\section*{Angular acceptance of a multilayer mask blank from four band edges}

\subsection*{The readings and the question}

A periodic Mo/Si mask blank is to be lit at the vacuum wavelength $\lambda_{\mathrm{op}}=13.5$~nm, with the chief ray at $6^\circ$. The angle of incidence $\theta$ is measured in vacuum from the surface normal and is in radians inside formulas. At each of two angles, a wavelength scan gives the wavelengths $\lambda_-<\lambda_+$ at which the reflectance is half its peak value. The readings are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cccc}
\hline
scan $i$ & $\theta_i$ & $\lambda_-$ (nm) & $\lambda_+$ (nm) \\
\hline
1 & $6^\circ$ & 13.24 & 13.83 \\
2 & $20^\circ$ & 12.46 & 13.03 \\
\hline
\end{tabular}
\end{center}

Each wavelength reading has an independent error of zero mean and standard deviation $\sigma=0.01$~nm. The angles and $\lambda_{\mathrm{op}}$ are taken as free of error. We shall infer the period, mean refractive index and bandwidth of a model stack, and from them the range of angles that it reflects at $\lambda_{\mathrm{op}}$. The inferred values belong to the model and are not measured properties of molybdenum or silicon. At each prompt, write down your prediction before reading on.

\subsection*{From the stack to the band edges}

The model rests on four premises.
\begin{enumerate}
\item The stack is semi-infinite with period $d$. It is lit by a plane wave of one polarisation with time factor $e^{-i\omega t}$.
\item The wave travels as in a uniform medium of real mean index $n>\sin\theta$, and reflection at the surface of this mean medium is left out.
\item Each period returns a fraction $r$ of the amplitude that reaches it, and each wave is reflected once. A round trip through one period reduces the amplitude by $e^{-\kappa}$, with $\kappa>0$.
\item The parameters $n$, $r$ and $\kappa$ are independent of wavelength and angle over the range used.
\end{enumerate}
The wave vector component along the surface is conserved, so the normal component inside is $k_z=(2\pi/\lambda)\sqrt{n^2-\sin^2\theta}$. The round-trip phase per period is
\begin{equation}
2k_zd=2\pi u,\qquad u=\frac{2d}{\lambda}\sqrt{n^2-\sin^2\theta}.
\label{eq:u}
\end{equation}

\paragraph{Predict.} Add the waves returned by all periods. For which $u$ is the reflectance largest, and in which variable is the peak symmetric?

\medskip
The amplitudes form a geometric series, whose squared modulus is
\begin{equation}
R=\Bigl|r\sum_{j=0}^{\infty}e^{j(-\kappa+2\pi iu)}\Bigr|^2
=\frac{|r|^2e^{\kappa}}{4\left[\sinh^2(\kappa/2)+\sin^2\pi u\right]}.
\end{equation}
The maxima lie at integer $u$. We use the first order, $u=1$, about which the peak is symmetric in $u$:
\begin{equation}
\frac{R}{R_{\max}}=\frac{\sinh^2(\kappa/2)}{\sinh^2(\kappa/2)+\sin^2\pi u}.
\label{eq:line}
\end{equation}
For $\sinh(\kappa/2)<1$ this ratio falls to one half at
\begin{equation}
u=1\pm\frac w2,\qquad \sin\frac{\pi w}{2}=\sinh\frac{\kappa}{2},
\label{eq:w}
\end{equation}
with $0<w<1$. At fixed angle $u\propto1/\lambda$, so $w$ is the relative full width at half maximum in wavenumber.

\paragraph{Predict.} Does tilting the beam move the peak to longer or shorter wavelengths? Which angle's cosine governs the shift?

\medskip
Setting $u=1$ in \eqref{eq:u} gives the peak wavelength
\begin{equation}
\lambda_p=2d\sqrt{n^2-\sin^2\theta}=\lambda_0\cos\theta',\qquad
\lambda_0=2nd,\qquad \sin\theta'=\frac{\sin\theta}{n}.
\label{eq:peak}
\end{equation}
The peak moves to shorter wavelengths as the cosine of the refracted angle $\theta'$; for $n=1$ this is $\lambda_0\cos\theta$. Since $u=\lambda_p/\lambda$, the band edges are
\begin{equation}
\lambda_-=\frac{\lambda_p}{1+w/2},\qquad \lambda_+=\frac{\lambda_p}{1-w/2}.
\label{eq:edges}
\end{equation}

\subsection*{From bandwidth to angular acceptance}

Fix the wavelength at $\lambda_{\mathrm{op}}$ and define the tuning $u_0=\lambda_0/\lambda_{\mathrm{op}}$, so that $u=u_0\cos\theta'$. A change of tuning will mean a change of $d$ at fixed $n$ and $w$. Call an angle \emph{accepted} if $1-w/2\le u\le1+w/2$. Squaring and using \eqref{eq:peak} turns this into
\begin{equation}
n^2\left[1-\frac{(1+w/2)^2}{u_0^2}\right]\le\sin^2\theta\le
n^2\left[1-\frac{(1-w/2)^2}{u_0^2}\right].
\label{eq:window}
\end{equation}
The two bounds differ by $2n^2w/u_0^2$. We take $2n^2w<1$, so that the limiting angles below exist.

\paragraph{Predict.} Centre the band at normal incidence, $u_0=1$. With what power of $w$ does the largest accepted angle grow? Which way would you change the period to enlarge it without losing $\theta=0$?

\medskip
For $u_0=1$ the lower bound in \eqref{eq:window} is negative, and the accepted angles run from zero to $\theta_c$, where
\begin{equation}
\sin\theta_c=n\sqrt{w-w^2/4}.
\label{eq:centre}
\end{equation}
The part of the interval below zero corresponds to no real angle. Increasing $u_0$ raises both bounds, and normal incidence stays accepted until the lower bound reaches zero at $u_0=1+w/2$. The widest range that includes the normal therefore ends at $\theta_e$, where
\begin{equation}
\sin\theta_e=\frac{n\sqrt{2w}}{1+w/2}.
\label{eq:edge}
\end{equation}
By \eqref{eq:edges}, this tuning puts $\lambda_{\mathrm{op}}$ at the \emph{short}-wavelength edge of the normal-incidence band, and it needs a longer period than the centred tuning. At the opposite edge, $u_0=1-w/2$, the upper bound is zero and the accepted range shrinks to $\theta=0$.

Expanding the two results with $\arcsin x=x+x^3/6+\dots$ gives
\begin{equation}
\begin{aligned}
\theta_c&=n\sqrt{w}\left[1+\left(\frac{n^2}{6}-\frac18\right)w+O(w^2)\right],\\
\theta_e&=n\sqrt{2w}\left[1+\left(\frac{n^2}{3}-\frac12\right)w+O(w^2)\right].
\end{aligned}
\label{eq:series}
\end{equation}
For a narrow band and $n$ near 1, the centred mirror accepts angles up to about $\sqrt w$ and the edge-tuned mirror up to about $\sqrt{2w}$. The square root arises because the peak shift is quadratic in $\theta$. The factor $\sqrt2$ arises because the edge tuning lets that shift use the whole bandwidth instead of half of it.

\subsection*{Inverting the readings}

\paragraph{Predict.} Which of $w$, $d$ and $n$ can be found from a single scan? Is the peak midway between the two readings?

\medskip
Solving \eqref{eq:edges} gives
\begin{equation}
\lambda_p=\frac{2\lambda_-\lambda_+}{\lambda_-+\lambda_+},\qquad
w=\frac{2(\lambda_+-\lambda_-)}{\lambda_++\lambda_-}.
\label{eq:inv1}
\end{equation}
The peak is the harmonic mean of the edges. One scan thus fixes $w$ and the combination $d\sqrt{n^2-\sin^2\theta}$, but does not separate $d$ from $n$. The two scans give the peak wavelengths $\lambda_1=13.529$~nm and $\lambda_2=12.739$~nm, and the widths $w_1=4.36\,\%$ and $w_2=4.47\,\%$. The model has one width, which we estimate by the mean $w=(w_1+w_2)/2=4.42\,\%$. Equation \eqref{eq:w} then gives $\kappa=0.139$.

Write $s_i=\sin^2\theta_i$ and $\Delta s=s_2-s_1$. By \eqref{eq:peak}, $\lambda_p^2=4d^2(n^2-\sin^2\theta)$ is a straight line in $\sin^2\theta$. Its slope and intercept give
\begin{equation}
4d^2=\frac{\lambda_1^2-\lambda_2^2}{\Delta s},\qquad
\lambda_0^2=\frac{s_2\lambda_1^2-s_1\lambda_2^2}{\Delta s},\qquad
n^2=\frac{s_2\lambda_1^2-s_1\lambda_2^2}{\lambda_1^2-\lambda_2^2}.
\label{eq:inv2}
\end{equation}
The results are $d=6.994$~nm, $\lambda_0=13.607$~nm and $n=0.9728$. Inserted with the mean $w$ into \eqref{eq:peak} and \eqref{eq:edges}, they reproduce each of the four readings to within $\sigma$.

\subsection*{Carrying the errors to the parameters}

We work to first order in the errors, writing $\delta$ for a small change and $\sigma_x$ for the standard deviation of $x$. Differentiating \eqref{eq:inv1} and setting $\lambda_\pm\approx\lambda_p$ in the coefficients, which is their leading order in $w$, gives for each scan
\begin{equation}
\delta\lambda_p=\frac{\delta\lambda_++\delta\lambda_-}{2},\qquad
\delta w=\frac{\delta\lambda_+-\delta\lambda_-}{\lambda_p}.
\label{eq:lin}
\end{equation}
The standard deviations are $\sigma/\sqrt2$ and $\sqrt2\,\sigma/\lambda_p$. At this order the two errors are uncorrelated, because the covariance of the sum and the difference is $\sigma^2-\sigma^2=0$. For the mean of the two widths,
\begin{equation}
\sigma_w=\varepsilon,\qquad
\varepsilon=\sigma\sqrt{\frac12\left(\frac1{\lambda_1^2}+\frac1{\lambda_2^2}\right)}.
\end{equation}
Hence $w=(4.42\pm0.08)\,\%$. Four readings and three parameters leave one check: $w_2-w_1$ should vanish, with standard deviation $2\varepsilon$. It equals 0.74 of that standard deviation, so the readings are consistent with a common width.

\paragraph{Predict.} Which has the smallest relative error: $d$, $n$ or the product $\lambda_0=2nd$?

\medskip
Differentiating \eqref{eq:inv2} gives
\begin{equation}
\frac{\delta d}{d}=\frac{\lambda_1\delta\lambda_1-\lambda_2\delta\lambda_2}{\lambda_1^2-\lambda_2^2},\qquad
\delta\lambda_0=\frac{s_2\lambda_1\delta\lambda_1-s_1\lambda_2\delta\lambda_2}{\lambda_0\,\Delta s},
\end{equation}
and, with $\lambda_i^2=4d^2(n^2-s_i)$,
\begin{equation}
\frac{\delta n}{n}=G\left(\frac{\delta\lambda_2}{\lambda_2}-\frac{\delta\lambda_1}{\lambda_1}\right),\qquad
G=\frac{(n^2-s_1)(n^2-s_2)}{n^2\,\Delta s}.
\label{eq:gain}
\end{equation}
The two scans are independent, so their contributions add in quadrature. The bracket in \eqref{eq:gain} has standard deviation $\varepsilon$, which gives $\sigma_n/n=G\varepsilon$ with $G=7.73$. The parameters with their errors are
\begin{equation}
\begin{aligned}
d&=(6.994\pm0.044)\ \mathrm{nm},\\
n&=0.9728\pm0.0057,\\
\lambda_0&=(13.607\pm0.008)\ \mathrm{nm}.
\end{aligned}
\end{equation}
The relative errors are $0.63\,\%$, $0.59\,\%$ and $0.057\,\%$. The product is the best known. Both $d$ and $n$ depend on the difference between the two peaks, and their errors have opposite signs and largely cancel in $\lambda_0$. The index lies 4.7 standard deviations below 1, so the readings resolve the refraction.

\subsection*{Carrying the errors to the angles}

Equations \eqref{eq:centre} and \eqref{eq:edge} give $\theta_c=11.73^\circ$ and $\theta_e=16.43^\circ$. The estimates $\sqrt w$ and $\sqrt{2w}$ correspond to $12.04^\circ$ and $17.03^\circ$, both larger.

\paragraph{Predict.} Does the error of $n$ or that of $w$ contribute more to the error of these angles? Would the answer change if the second scan were taken at $10^\circ$?

\medskip
Logarithmic differentiation of \eqref{eq:centre} and \eqref{eq:edge} gives
\begin{equation}
\frac{\delta\theta}{\tan\theta}=\frac{\delta n}{n}+C\,\delta w,\qquad
C_c=\frac{2-w}{w(4-w)},\qquad C_e=\frac{2-w}{2w(2+w)}.
\end{equation}
Both coefficients approach $1/(2w)$ for a narrow band. The index is computed from the peak wavelengths, which by \eqref{eq:lin} are uncorrelated with $w$, so
\begin{equation}
\sigma_\theta=\varepsilon\tan\theta\,\sqrt{G^2+C^2}.
\label{eq:sigtheta}
\end{equation}
Here $C_c=11.2$ and $C_e=10.8$ both exceed $G$, and the bandwidth contributes more. A second scan at $10^\circ$ would reduce $\Delta s$ and raise $G$ to 47.1, so the index would then contribute more.

The blank as measured has $u_0=1.0080$, between the centred and edge tunings. It accepts angles from zero up to the angle $\theta_b$ at which the peak wavelength has fallen to $L=\lambda_{\mathrm{op}}(1-w/2)$. The straight line through the two scans gives
\begin{equation}
\sin^2\theta_b=s_1+t\,\Delta s,\qquad t=\frac{\lambda_1^2-L^2}{\lambda_1^2-\lambda_2^2}=0.421.
\end{equation}
Differentiating, with $\delta L=-\lambda_{\mathrm{op}}\,\delta w/2$, yields
\begin{equation}
4d^2\sin2\theta_b\,\delta\theta_b
=2(1-t)\lambda_1\delta\lambda_1+2t\lambda_2\delta\lambda_2+L\lambda_{\mathrm{op}}\delta w,
\end{equation}
and therefore
\begin{equation}
\sigma_{\theta_b}=\frac{\sqrt{2\sigma^2\left[(1-t)^2\lambda_1^2+t^2\lambda_2^2\right]+L^2\lambda_{\mathrm{op}}^2\varepsilon^2}}{4d^2\sin2\theta_b}.
\label{eq:sigb}
\end{equation}
Since $0<t<1$, this angle is interpolated between the scans, and the weights $t$ and $1-t$ do not amplify the peak errors.

The table collects the three tunings. The errors for the centred and edge tunings hold for a mirror set to the stated $u_0$, and the last column is \eqref{eq:line} at the chief-ray angle.

\begin{center}
\begin{tabular}{lcccc}
\hline
tuning & $u_0$ & largest angle & standard deviation & $R/R_{\max}$ \\
\hline
centred & 1 & $11.73^\circ$ & $0.123^\circ$ & 0.94 \\
as measured & 1.0080 & $13.63^\circ$ & $0.122^\circ$ & 0.99 \\
edge & $1+w/2$ & $16.43^\circ$ & $0.171^\circ$ & 0.65 \\
\hline
\end{tabular}
\end{center}

Differentiating each angle with respect to all four readings, without the simplification made in \eqref{eq:lin}, gives standard deviations of $0.123^\circ$, $0.118^\circ$ and $0.171^\circ$, in the order of the table. These agree with \eqref{eq:sigtheta} and \eqref{eq:sigb} to within 5 per cent.

\subsection*{Does the illumination fit?}

Let the light fill a cone of half-angle $6^\circ$ about the chief ray. Its rays then meet the blank at angles from zero to $12^\circ$.

\paragraph{Predict.} Which tunings accept the whole cone? Would the estimate $\sqrt w$ have given the same verdict for the centred mirror?

\medskip
The centred mirror falls short by $0.27^\circ$, or 2.2 standard deviations. The estimate $\sqrt w$ would have passed it, as would \eqref{eq:centre} with $n=1$, so the inferred refraction decides this case. The blank as measured accepts the whole cone with $1.63^\circ$ to spare, or 13 standard deviations. Lengthening its period by $1.4\,\%$ reaches the edge tuning and extends the acceptance to $16.43^\circ$. That change lowers the chief-ray reflectance from 0.99 to 0.65 of the peak value and leaves the ray at normal incidence with one half of it.

The reflectance of the centred mirror falls through one half just inside the edge of the cone at $12^\circ$, while the other two tunings stay above one half out to $13.63^\circ$ and $16.43^\circ$. The figure plots \eqref{eq:line} against the angle of incidence for the three tunings, at fixed $\lambda_{\mathrm{op}}=13.5$~nm, $n=0.9728$ and $w=4.42\,\%$. A longer period moves the peak away from the normal, which widens the accepted range at the cost of reflectance near $\theta=0$.

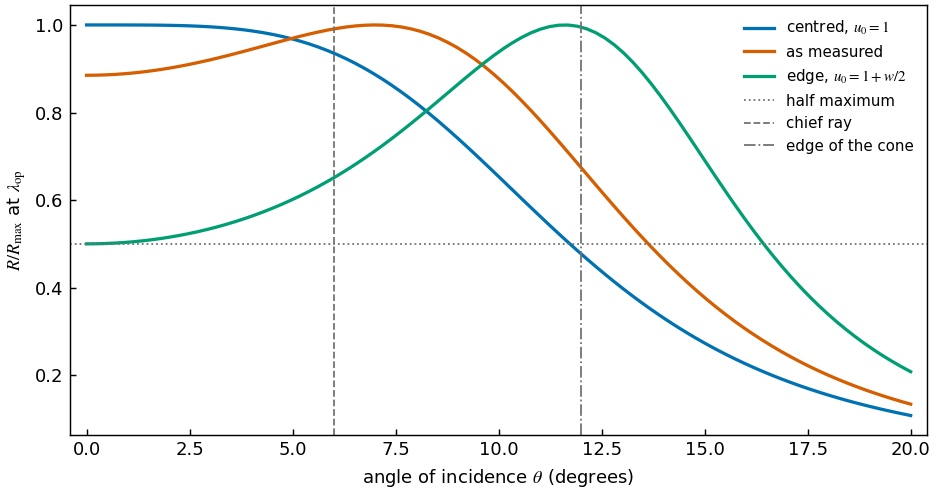

